Moisture in nitrogen from two ring-down records, and the Cramér-Rao limit of the result

1. The data

An optical cavity filled with nitrogen is probed near 1390 nm, with the laser at the centre of a water absorption line. The laser is switched off at t = 0, and the detector voltage y_k is sampled at the times t_k = k Δt, with k = 0, 1, ..., N − 1. The detector baseline is known and has been subtracted.

There are two runs. In the dry run the nitrogen passes through a purifier, and its moisture is taken as zero. In the moist run the purifier is bypassed. Each run averages M decays. Two weighted sums are kept from each averaged record:

P = Σ w_k y_k
Q = Σ k w_k y_k
w_k = exp(−k Δt/θ)

Here θ is a weighting time set by the operator. The following values are made for this exercise and rounded as data are.

Sample interval: Δt = 0.1 µs
Samples per record: N = 5000
Weighting time: θ = 40 µs
Decays averaged per run: M = 400
Noise of one sample in one decay (standard deviation): σ = 2.0 mV
Dry run: P = 200.033 V, Q = 40546.3 V
Moist run: P = 196.861 V, Q = 39879.5 V
Rounding steps: 0.001 V in P, 0.1 V in Q
Gas temperature: 298 K, standard error 0.5 K
Gas pressure: 101.3 kPa, standard error 0.2 kPa

The unknowns are the amplitude A and the decay time τ of each run, the absorption coefficient α of the moisture, and its mole fraction χ.

2. The model

The premises are these:

- Each decay has the form A exp(−t/τ), with the same A and τ for all decays of a run.
- The noise is Gaussian, with zero mean and the same σ at every sample. It is independent between samples, decays and runs.
- The gas fills the whole path between the mirrors, and its refractive index is taken as 1.
- Apart from absorption by moisture, the cavity losses are equal in both runs.

In a short time δt the light travels c δt through gas, and the moisture absorbs the fraction α c δt of it. The loss rates add, so

1/τ_moist = 1/τ_dry + c α
α = (1/c) (1/τ_moist − 1/τ_dry)

3. From the sums to A and τ

Define b = Δt/τ + Δt/θ and x = exp(−b). Without noise, each term w_k y_k equals A x^k. For a full decay the sums may be extended to infinity, which gives

P = A/(1 − x)
Q = A x/(1 − x)²

Their ratio is P/Q = (1 − x)/x = exp(b) − 1. Therefore

b = ln(1 + P/Q)
1/τ = b/Δt − 1/θ
A = P²/(P + Q)

For both runs, the terms beyond the last sample change P and Q by less than half a rounding step, so the extension is justified for these data.

The inferred values are

Dry run: τ = 41.2998 µs, A = 0.982007 V
Moist run: τ = 41.2498 µs, A = 0.967010 V

When the two runs are subtracted, θ cancels:

α = (b_moist − b_dry)/(c Δt)

This gives α = 9.79 × 10⁻⁸ m⁻¹.

4. The least possible error of τ

The Cramér-Rao theorem states that the covariance matrix of unbiased estimates is bounded below by the inverse of the Fisher matrix. For Gaussian noise of fixed σ, each Fisher element is the sum over samples of a product of two model derivatives, divided by σ².

Consider one decay first, and let a = Δt/τ. The derivatives of the model with respect to A and ln τ are

∂y_k/∂A = exp(−k a)
∂y_k/∂(ln τ) = A k a exp(−k a)

With z = exp(−2a), three sums are needed:

S₀ = Σ z^k = 1/(1 − z)
S₁ = Σ k z^k = z/(1 − z)²
S₂ = Σ k² z^k = z(1 + z)/(1 − z)³

The Fisher elements are S₀/σ² for A with A, A a S₁/σ² for A with ln τ, and A² a² S₂/σ² for ln τ with ln τ. Since S₀S₂ − S₁² = z/(1 − z)⁴, inversion of the 2 × 2 matrix gives

[s(τ)/τ]² ≥ (σ/A)² (1 − z)³/(a² z)
s(A)² ≥ σ² (1 − z²)

Here s denotes a standard error, and s(τ)/τ is the error of ln τ to first order. Because 1 − z = 2 exp(−a) sinh a, the first bound can be written as

[s(τ)/τ]² ≥ (σ/A)² · 8a · exp(−a) (sinh a/a)³

The last two factors tend to 1 as a tends to 0. In the limit of dense sampling the bound becomes

s(τ)/τ ≥ (σ/A) √(8 Δt/τ)

The factor 8 belongs to a fit in which A is unknown. If A were known, the bound would be the inverse of the single element for ln τ. In the dense limit a² S₂ tends to 1/(4a), so the factor would be 4.

Averaging M decays replaces σ by σ/√M. For the dry run the dense formula then gives a relative limit of 1.42 × 10⁻⁵.

5. How noise passes through the two sums

Differentiating b = ln(1 + P/Q) gives

δb = (Q δP − P δQ)/[Q (P + Q)]

A noise voltage δy_k contributes w_k δy_k to P and k w_k δy_k to Q. The noise in different samples is independent, so the squares add:

s(b)² = (σ²/M) Σ w_k² (Q − k P)²/[Q² (P + Q)²]

The sum needs S₀, S₁ and S₂ again, now with z replaced by exp(−2Δt/θ). From 1/τ = b/Δt − 1/θ it follows that

s(τ)/τ = (τ/Δt) s(b)

Set θ = τ. Then P = A/(1 − z) and Q = A z/(1 − z)², and the formula reduces to

s(b)² = (σ²/M) (1 − z)³/(A² z)

Division by a² reproduces the Cramér-Rao bound of section 4 for M decays. To first order in the noise, the two sums therefore lose no information about τ when θ = τ.

For another θ, take the dense limit and define u by 1/u = 1/τ + 1/θ. The sums become P = A u/Δt and Q = A u²/Δt², and the noise sum becomes an integral:

J = ∫₀^∞ (t − u)² exp(−2t/θ) dt = θ (θ² − 2uθ + 2u²)/4

The variance of τ, divided by its lower bound, is

G = τ³ J/(8u⁶) = cosh⁴(ℓ/2) cosh ℓ, with ℓ = ln(θ/τ)

Both hyperbolic cosines are at least 1, so G ≥ 1, with equality at θ = τ. For the dry run, the error computed from the sample sums lies 0.051 % above the bound for the actual sample interval.

The curve touches the Cramér-Rao bound at θ = τ and lies only 26 % above it when θ is half or twice τ. Plotted is √G, the standard error of τ due to noise divided by its lower bound, which in the dense limit depends on θ/τ alone. The vertical line marks the dry run, with θ/τ = 0.969.

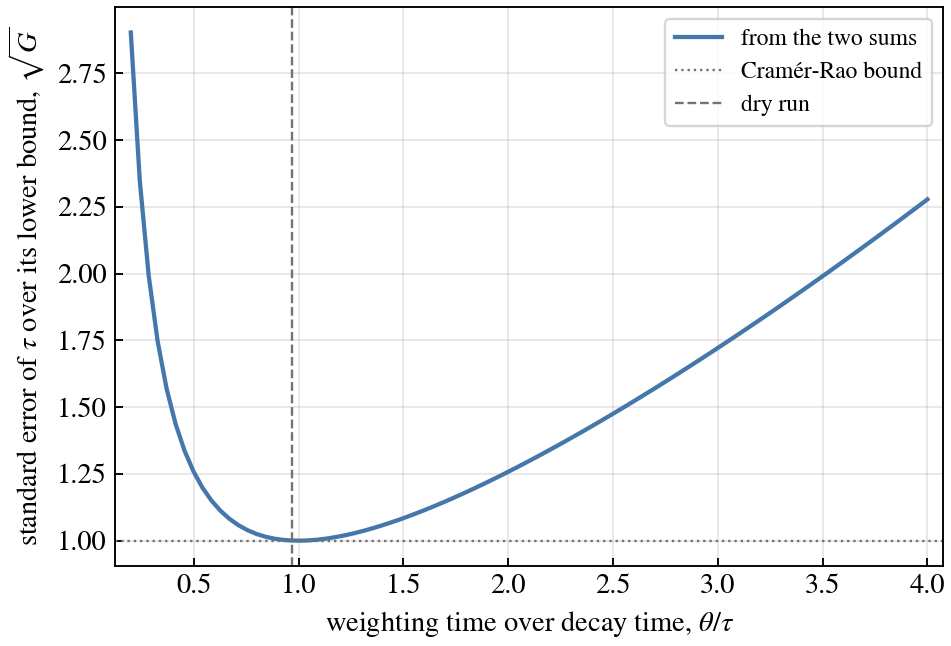

6. How rounding passes through

Rounding errors are taken as independent and uniform within one rounding step. A uniform error over a step q has the standard deviation q/√12. With steps q_P and q_Q, the formula for δb gives

s_r(b)² = (Q² q_P² + P² q_Q²)/[12 Q² (P + Q)²]

This is added to the noise variance. In the error of α, the rounding part is less than one third of the noise part.

The amplitude follows the same route. From A = P²/(P + Q),

δA = [(P² + 2PQ) δP − P² δQ]/(P + Q)²

The noise sum and the two rounding terms are formed as before. The standard errors, with noise and rounding combined, are

Dry run: s(τ) = 0.0006 µs, s(A) = 0.000010 V
Moist run: s(τ) = 0.0006 µs, s(A) = 0.000010 V

The quoted σ has a rounding step of 0.1 mV. Half a step is 2.5 % of σ, and the noise part of each standard error changes by the same percentage.

7. The error of the absorption coefficient

If τ_dry were known without error, differentiation of α would give

s(α) = s(τ)/(c τ²)

Here both decay times are measured, and their errors are independent:

s(α) = (1/c) √{[s(τ_moist)/τ_moist²]² + [s(τ_dry)/τ_dry²]²}

The result is

α = (9.79 ± 0.17) × 10⁻⁸ m⁻¹

Combining s(τ)/(c τ²) with the dense bound for M decays shows what controls the error of one run:

s(τ)/(c τ²) ≥ (σ/A) √(8 Δt/M)/(c τ^(3/2))

At fixed σ, A and Δt, four times as many decays halve this limit. A fourfold decay time divides it by 8.

8. The mole fraction

The conversion needs an absorption cross-section per water molecule, s_w. Its assumed value at the laser wavelength and cell conditions is 5 × 10⁻²⁰ cm², held fixed without error. The resulting mole fraction is therefore that of the model.

For an ideal gas the total number density is n = p/(k_B T), here 2.46 × 10¹⁹ cm⁻³. Since α = χ n s_w,

χ = α k_B T/(p s_w)
[s(χ)/χ]² = [s(α)/α]² + [s(T)/T]² + [s(p)/p]²

The three relative errors are 1.7 % from α, 0.17 % from temperature and 0.20 % from pressure. The error of α is the largest of the three. The moisture inferred from the data is

χ = (0.795 ± 0.014) × 10⁻⁹

One unit of 10⁻⁹ is one part per billion by mole.

9. The smallest moisture that the noise allows

Define the detection level as three standard errors of χ at zero moisture. Both runs then have the dry decay time, and they are given the dry amplitude. Two equal independent errors contribute a factor √2. With the dense Cramér-Rao bound,

χ_min = 3√2 (σ/A) √(8 Δt/M)/(c τ^(3/2) n s_w)

With the values of the dry run, χ_min = 0.039 × 10⁻⁹. The inferred mole fraction lies above this level, so the moist run counts as a detection under the stated definition.